# Capture without a barrier: adiabatic channels and the rigidity factor

Two radicals A and B attract each other along a bond coordinate $r$, and their potential energy falls into the well without passing a barrier. As they approach, their free rotations turn into bending motions of the new molecule. The energy these motions take up is withdrawn from the motion along $r$, so a pair can be turned back even on an attractive potential. Seven problems derive the resulting rate coefficient and evaluate it for a model of OH + OH → H₂O₂ in a water-containing process gas.

## Premises and conventions

1. The gas is dilute, and the reactants are in thermal equilibrium at temperature $T$. Their reduced mass is $\mu$. Energies are measured from the separated reactants in their ground levels.
2. Motion along $r$ is classical, with no tunnelling and no reflection above a barrier.
3. All other motions follow $r$ adiabatically, which means that they keep their quantum numbers. Each set of quantum numbers defines a *channel* $i$ with its own energy curve $V_i(r)$.
4. A pair that reaches a capture radius $r_c$, chosen larger than the equilibrium bond length $r_e$, is captured. Collisions with the bath gas stabilise every captured pair, so $k$ is the high-pressure rate coefficient.
5. The number of association events per volume and time is $k[\mathrm A][\mathrm B]$, where brackets denote number densities. Exchange symmetry is represented by a factor $1/s$, with $s=1$ for unlike and $s=2$ for identical reactants.
6. One electronic surface, of degeneracy $g_b$, leads to capture. It starts from the lowest electronic levels of the reactants. With the electronic partition functions $Q^{\rm el}$, the electronic factor is $g_e=g_b/(Q_A^{\rm el}Q_B^{\rm el})$.

## Problem 1. The rate as a sum over channels

A channel with total angular momentum quantum number $J$ stands for $2J+1$ states that differ in orientation. Its curve tends to $E_i^\infty$ at large $r$, and $V_i^{\max}$ is its highest value on $r\ge r_c$. Find $k$.

**Solution.** Place one pair in a volume $\Omega$. The partition function of its relative and internal motion is

$$Z=\Omega\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}Q_AQ_B\,Q_A^{\rm el}Q_B^{\rm el},$$

where $Q_A$ and $Q_B$ count the rotational and vibrational states of the fragments.

One state of radial motion occupies an area $h$ in the plane of position and momentum. Take one state of channel $i$ at large $r$, with inward momentum between $p$ and $p+dp$ and energy $E=E_i^\infty+p^2/2\mu$. The probability per unit length of finding the pair there is $e^{-E/k_BT}dp/(hZ)$.

Multiplying by the speed $p/\mu$ gives an inward flux, and $(p/\mu)\,dp=dE$. The pair reaches $r_c$ if $E$ exceeds $V_i^{\max}$, so this state contributes a capture probability per unit time of

$$\frac{1}{hZ}\int_{V_i^{\max}}^\infty e^{-E/k_BT}\,dE=\frac{k_BT}{hZ}\,e^{-V_i^{\max}/k_BT}.$$

Now sum over the channels with their degeneracy $g_b(2J+1)$, multiply by the number of pairs $[\mathrm A][\mathrm B]\Omega^2/s$, and divide by $\Omega$ to obtain events per volume. The result is the **statistical adiabatic channel rate coefficient**

$$k=\frac{g_e}{s}\,\frac{k_BT}{h}\left(\frac{h^2}{2\pi\mu k_BT}\right)^{3/2}\frac{\sum_i(2J+1)\,e^{-V_i^{\max}/k_BT}}{Q_AQ_B}.\tag{1}$$

Each channel has its own barrier, at its own distance. What remains is to specify the curves and find their maxima.

## Problem 2. Channel curves for two linear rotors

Let the fragments be rigid linear rotors with the same levels $B_rj(j+1)$, where $B_r$ is an energy. Let their internal vibrations be unchanged by the approach, so that these cancel between the sum and $Q_AQ_B$ in Eq. (1). Construct channel curves on the Morse potential

$$V_M(r)=D\left[e^{-2\beta(r-r_e)}-2e^{-\beta(r-r_e)}\right],$$

which has depth $D$ and range parameter $\beta$. Then find the thermal weight of each kind of channel.

**Solution.** Each rotor has quantum numbers $j$ and $m$, where $m$ is the projection of its angular momentum on the line joining the fragments. A channel is the set $(J,j_1,m_1,j_2,m_2)$, with $K=m_1+m_2$ and $J\ge|K|$. Its asymptote is

$$E^\infty=B_r\left[j_1(j_1+1)+j_2(j_2+1)\right].$$

A rotor wavefunction has $v=j-|m|$ nodes in the polar angle. A bending potential that is symmetric about the joining line conserves $m$, and levels of the same $m$ keep their order. The node count $v$ therefore becomes the bending quantum number.

Three further premises define the model:

- At $r_e$ the bond raises each rotor level by $(v+\tfrac12)\varepsilon$, where $\varepsilon>0$ is the bending quantum. Rotation about the joining line stays free. The pair is thus raised by $\Delta_n=(n+1)\varepsilon$, with $n=v_1+v_2$.
- This shift fades with distance as $e^{-\alpha(r-r_e)}$.
- The centrifugal energy is $\hbar^2L/(2\mu r^2)$, with $L=(J+\tfrac12)^2-K^2$.

The channel curve is then

$$V_i(r)=E^\infty+V_M(r)+\Delta_n\,e^{-\alpha(r-r_e)}+\frac{\hbar^2L}{2\mu r^2}.\tag{2}$$

The parameter $\beta$ sets how far the attraction reaches, and $\alpha$ sets how far the hindrance of rotation reaches.

At given $L$, the height of the curve above its asymptote depends on the rotor states through the single number $n$. The states can therefore be grouped by $n$. With $Q_A=Q_B=Q=\sum_j(2j+1)e^{-B_rj(j+1)/k_BT}$, the probability $q_v$ that one free rotor has $v$ nodes and the probability $p_n$ that a pair has $v_1+v_2=n$ are

$$q_v=\frac1Q\sum_{m=-\infty}^{\infty}e^{-B_r(v+|m|)(v+|m|+1)/k_BT},\qquad p_n=\sum_{v=0}^{n}q_v\,q_{n-v}.\tag{3}$$

Every rotor state is counted once, so the $q_v$ add up to 1, and so do the $p_n$.

## Problem 3. Capture area and rigidity factor

Treat $J$ as continuous. Write Eq. (1) as a mean speed times an area, and separate the effect of the hindered rotation from the rest.

**Solution.** Introduce the scaled quantities

$$y=\beta(r-r_e),\quad \rho=\beta r,\quad a=\frac{\alpha}{\beta},\quad \theta=\frac{D}{k_BT},\quad \delta_n=\frac{\Delta_n}{D},\quad \lambda=\frac{\hbar^2\beta^2L}{2\mu D}.$$

A subscript $c$ marks a value at $r_c$, and $y_c>0$ by premise 4. Equation (2) gives $V_i^{\max}=E^\infty+DW$, with the scaled barrier

$$W(\lambda,\delta,a)=\max_{y\ge y_c}\left[u(y)+\frac{\lambda}{\rho^2}\right],\qquad u(y)=e^{-2y}-2e^{-y}+\delta e^{-ay}.\tag{4}$$

Assign to each $J$ the interval of $L$ from $J^2-K^2$ to $(J+1)^2-K^2$. Its width is $2J+1$, and the intervals for $J=|K|,|K|+1,\dots$ cover $L\ge0$ without gaps. For continuous $J$, the sum with weight $2J+1$ thus becomes $\int_0^\infty dL$, whatever the value of $K$.

With the mean relative speed $\bar c=\sqrt{8k_BT/\pi\mu}$, the prefactor of Eq. (1) is

$$\frac{k_BT}{h}\left(\frac{h^2}{2\pi\mu k_BT}\right)^{3/2}=\bar c\,\frac{\pi\hbar^2}{2\mu k_BT}.$$

Multiplying by $dL=2\mu D\,d\lambda/(\hbar^2\beta^2)$ gives $\bar c\,(\pi/\beta^2)\,\theta\,d\lambda$. The factors $e^{-E^\infty/k_BT}/Q^2$ add up to the weights $p_n$. Hence

$$k=\frac{g_e}{s}\,\bar c\,\frac{\pi}{\beta^2}\sum_np_n\,S(\delta_n,a),\qquad S(\delta,a)=\theta\int_0^\infty e^{-\theta W(\lambda,\delta,a)}\,d\lambda.\tag{5}$$

The quantity $\pi S/\beta^2$ is the thermal capture area of one group of channels.

*Phase space theory* (PST) is the case in which the fragments rotate freely at every distance, so that $\delta=0$. Then $S$ has one value $S_{\rm PST}$ for all $n$ and $a$, and

$$k_{\rm PST}=\frac{g_e}{s}\,\bar c\,\frac{\pi S_{\rm PST}}{\beta^2}.\tag{6}$$

Dividing Eq. (5) by Eq. (6) defines the **rigidity factor**:

$$k=f_{\rm rigid}\,k_{\rm PST},\qquad f_{\rm rigid}=\sum_np_n\,\frac{S(\delta_n,a)}{S_{\rm PST}}.\tag{7}$$

The electronic factor, the symmetry factor and the reduced mass cancel from this ratio.

## Problem 4. Dependence on α/β

Hold the Morse curve, $r_c$, $B_r$, $\varepsilon$ and $T$ fixed. Show that $f_{\rm rigid}$ grows with $a=\alpha/\beta$, and find its values at $a=0$ and for $a\to\infty$.

**Solution.** For $\lambda>0$ and $a>0$ the bracket in Eq. (4) is positive at large $y$ and tends to zero there, so it attains its maximum at a finite $y$.

Take $a_2>a_1\ge0$. Since $y\ge y_c>0$, the curve for $a_1$ lies above the curve for $a_2$ at every point, including the point where the latter peaks. The barrier $W$ therefore falls as $a$ rises. By Eq. (5) each $S(\delta_n,a)$ rises, and by Eq. (7) so does $f_{\rm rigid}$.

For the limits, note that the hindrance term lies between 0 and $\delta e^{-ay_c}$ over the whole range of $y$. The barrier thus exceeds the PST barrier by an amount within the same bounds. Inserting this in Eqs. (5) and (7) gives

$$\sum_np_n\exp\left(-\frac{\Delta_n}{k_BT}\,e^{-ay_c}\right)\le f_{\rm rigid}\le1.\tag{8}$$

**Loose limit.** As $a\to\infty$, each term on the left rises to $p_n$, and these add up to 1. Hence $f_{\rm rigid}\to1$ and $k\to k_{\rm PST}$. The hindrance has retreated inside the capture radius, and PST is the upper bound on the rate of this model.

**Rigid limit.** At $a=0$ the hindrance is a constant shift, so the left side of Eq. (8) equals $f_{\rm rigid}$:

$$f_{\rm rigid}(0)=\sum_np_n\,e^{-\Delta_n/k_BT}=\left[\sum_vq_v\,e^{-(v+1/2)\varepsilon/k_BT}\right]^2.\tag{9}$$

This is the partition function of the two fully hindered rotors divided by that of the two free rotors.

## Problem 5. Reducing the capture area to one integral

Equation (5) calls for a maximisation at every $\lambda$. Remove it by using the position of the barrier as the integration variable, and state when this is allowed.

**Solution.** Write $x=e^{-y}$ and $\eta=\tfrac12a\delta\,x^{a-1}$, and let a prime denote $d/dy$. Then $u'=2x(1-x-\eta)$, and the slope of the bracket in Eq. (4) is $2(\Lambda-\lambda)/\rho^3$, where

$$\Lambda(y)=\rho^3x\,(1-x-\eta).$$

The curve is stationary at $y$ when $\lambda=\Lambda(y)$. Its height there is

$$w(y)=u+\rho x\,(1-x-\eta).$$

Differentiating $\Lambda$ gives

$$\Lambda'=-\rho^3xH,\qquad H=1-2x-a\eta-\frac{3(1-x-\eta)}{\rho}.$$

Suppose that $\Lambda(y_c)>0$ and that $H>0$ wherever $\Lambda\ge0$. Then $\Lambda$ falls steadily from $\Lambda(y_c)$ to zero at a point $y_0$, which may lie at infinity. Two ranges of $\lambda$ result:

- For $\lambda<\Lambda(y_c)$ the slope changes sign once, from positive to negative. The stationary point is the maximum, so $W=w(y)$ and $|d\lambda|=\rho^3xH\,dy$.
- For $\lambda>\Lambda(y_c)$ the slope is negative throughout, so $W=u(y_c)+\lambda/\rho_c^2$. This range contributes $\rho_c^2e^{-\theta w(y_c)}$ to $S$.

Adding the two gives

$$S=\theta\int_{y_c}^{y_0}\rho^3x\,H\,e^{-\theta w}\,dy+\rho_c^2\,e^{-\theta w(y_c)}.\tag{10}$$

When $\rho_c>3$, a sufficient test can be made at the single point $y_c$. The supposition holds if $1-x-\eta>0$ there and the condition of the relevant case below is met.

**Case $0<a<1$, $\delta>0$.** Here $\eta$ grows without bound, so $y_0$ is the finite root of $1-x=\eta$. The hindrance outlasts the attraction, and a barrier $Du(y_0)$ remains even at $L=0$. Where $\Lambda\ge0$, $\eta$ lies between 0 and $1-x$. Being linear in $\eta$, $H$ lies between

$$H_1=1-2x-\frac{3(1-x)}{\rho}\qquad\text{and}\qquad H_2=1-a-(2-a)x.$$

Both increase with $y$, so it suffices that both are positive at $y_c$.

**Case $a\ge1$, or $\delta=0$.** Here $\eta$ does not grow, so $u'$ stays positive and $y_0=\infty$. There is no barrier at $L=0$. As $y$ increases, $\rho$ rises, $x$ falls and $\eta$ falls or stays constant, and none of these changes lowers $H$. It suffices that $H$ is positive at $y_c$.

## Problem 6. OH + OH in the loose limit

Model the association of two OH radicals, each of mass 17 amu, at 300 K. All parameters in the table are assumed round values, so the results here and in Problem 7 belong to the model.

| Assumed parameter | Value |
|---|---|
| Well depth $D$ | 2.2 eV |
| Morse parameter $\beta$ | 2.5 Å⁻¹ |
| Equilibrium distance $r_e$ | 1.5 Å |
| Capture radius $r_c$ | 2.3 Å |
| Rotational constant $B_r$ | 2.4 meV |
| Bending quantum $\varepsilon$ | 160 meV |
| Electronic splitting $E_s$ | 17 meV |

Assume also that each radical has two doubly degenerate electronic levels separated by $E_s$, and that the binding surface has $g_b=1$. Find $k_{\rm PST}$.

**Solution.** The reactants are identical, so $s=2$ and $\mu$ is half the mass of one radical. The mean relative speed is $\bar c$ = 864 m/s.

The electronic partition function of one radical is $Q^{\rm el}=2+2e^{-E_s/k_BT}$ = 3.04. This gives $g_e=1/(Q^{\rm el})^2$ = 0.108.

The scaled parameters are $\theta$ = 85.1, $y_c$ = 2 and $\rho_c$ = 5.75, which exceeds 3. For $\delta=0$ the value of $H$ at $y_c$ is 0.278. It is positive, so Eq. (10) applies with $y_0=\infty$ and yields $S_{\rm PST}$ = 122.

The capture area is $\pi S_{\rm PST}/\beta^2$ = 61.3 Å². Multiplying by the mean speed gives 5.30 × 10⁻¹⁰ cm³/s. The factor $g_e/2$ in Eq. (6) reduces this to

$k_{\rm PST}$ = 2.87 × 10⁻¹¹ cm³/s.

## Problem 7. OH + OH with hindered rotation

For the same model, find $f_{\rm rigid}$ and $k$ at $\alpha/\beta=1/4$, $1/2$, $3/4$, $1$ and $3/2$. Then find the half-life of OH in a process gas that holds 10¹⁴ radicals per cm³ when the radical source is switched off. Take association at constant temperature and volume as the sole loss.

**Solution.**

**Step 1: the weights.** The rotational partition function is $Q$ = 11.1. Keep the groups $n=0$ to 11 from Eq. (3). The remaining groups have a total weight of 5.5 × 10⁻⁵. Since no ratio $S/S_{\rm PST}$ exceeds 1, this weight bounds the error that the truncation causes in $f_{\rm rigid}$.

**Step 2: the conditions of Problem 5.** Over these groups and the five values of $a$, the smallest value of $1-x-\eta$ at $y_c$ is 0.27. The smallest of the required values of $H_1$, $H_2$ and $H$ is 0.043. Both are positive, so Eq. (10) applies to every group.

**Step 3: the channels at $a=1/2$.** In this case $u=x^2-2x+\delta\sqrt x$. Without the positive term $x^2$, it peaks at $\sqrt x=\delta/4$ with height $\delta^2/8$. For the groups listed below this point lies beyond $y_c$, so $\Delta_n^2/8D$ is a lower bound on the barrier at $L=0$. The table compares it with the full value $Du(y_0)$.

| $n$ | $p_n$ | $\Delta_n^2/8D$ (meV) | $Du(y_0)$ (meV) | $S/S_{\rm PST}$ |
|---|---|---|---|---|
| 0 | 0.199 | 1.45 | 1.45 | 0.806 |
| 1 | 0.251 | 5.82 | 5.82 | 0.598 |
| 2 | 0.217 | 13.1 | 13.1 | 0.404 |
| 3 | 0.153 | 23.3 | 23.3 | 0.247 |
| 4 | 0.0922 | 36.4 | 36.5 | 0.136 |

The barriers are to be compared with $k_BT$ = 25.9 meV. Channels with more bending quanta meet higher barriers and have smaller capture areas. The groups with $n\le2$ hold 66.6 % of the pairs but carry 87.9 % of the rate.

The barrier grows and moves inward as $n$ rises, as the channel curves of Eq. (2) show when drawn from their asymptotes for $a=1/2$, $L=0$ and $\varepsilon$ = 160 meV. The Morse potential alone is attractive over the whole range plotted, so these barriers come from the hindered rotation. Among the five groups, only $n=4$ has a barrier above $k_BT$ at 300 K.

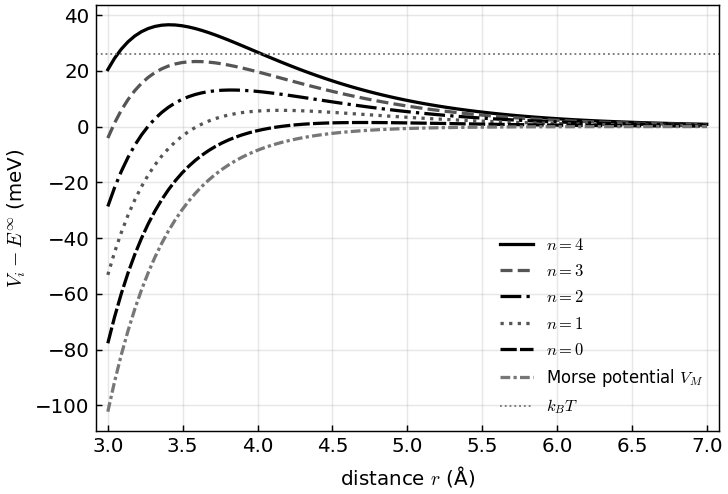

The continuous treatment of $J$ can be checked on one set of channels. For $n=2$ and $K=3$, summing term by term up to $J$ = 120, with each barrier located separately, gives $S$ = 49.298. Equation (10) gives 49.295.

**Step 4: rates and half-lives.** Each association event removes two radicals, so

$$\frac{d[\mathrm{OH}]}{dt}=-2k[\mathrm{OH}]^2,\qquad[\mathrm{OH}]=\frac{[\mathrm{OH}]_0}{1+2k[\mathrm{OH}]_0t},\qquad t_{1/2}=\frac{1}{2k[\mathrm{OH}]_0}.$$

Equation (7) gives the five middle rows below. The first row follows from Eq. (9), and the last is the loose limit of Problem 6.

| $\alpha/\beta$ | $f_{\rm rigid}$ | $k$ (cm³/s) | $t_{1/2}$ (ms) |
|---|---|---|---|
| 0 | 4.09 × 10⁻⁴ | 1.18 × 10⁻¹⁴ | 426 |
| 1/4 | 0.0714 | 2.05 × 10⁻¹² | 2.44 |
| 1/2 | 0.452 | 1.30 × 10⁻¹¹ | 0.385 |
| 3/4 | 0.871 | 2.50 × 10⁻¹¹ | 0.200 |
| 1 | 0.976 | 2.80 × 10⁻¹¹ | 0.178 |
| 3/2 | 0.999 | 2.87 × 10⁻¹¹ | 0.174 |
| ∞ | 1 | 2.87 × 10⁻¹¹ | 0.174 |

The rigidity factor rises with $\alpha/\beta$ towards 1, as Problem 4 requires. At $\alpha=\beta$ the retained groups have no barrier at $L=0$, yet $f_{\rm rigid}$ is still below 1, because the hindrance raises their centrifugal barriers.

All rows share the same Morse curve and the same $k_{\rm PST}$. Between $\alpha/\beta=1/4$ and $\alpha/\beta=1$ the rate coefficient nevertheless grows by a factor of 13.7, and the half-life shortens by the same factor. Predicting the loss of OH in this model therefore takes the range of the hindrance, $1/\alpha$, as well as the bond potential.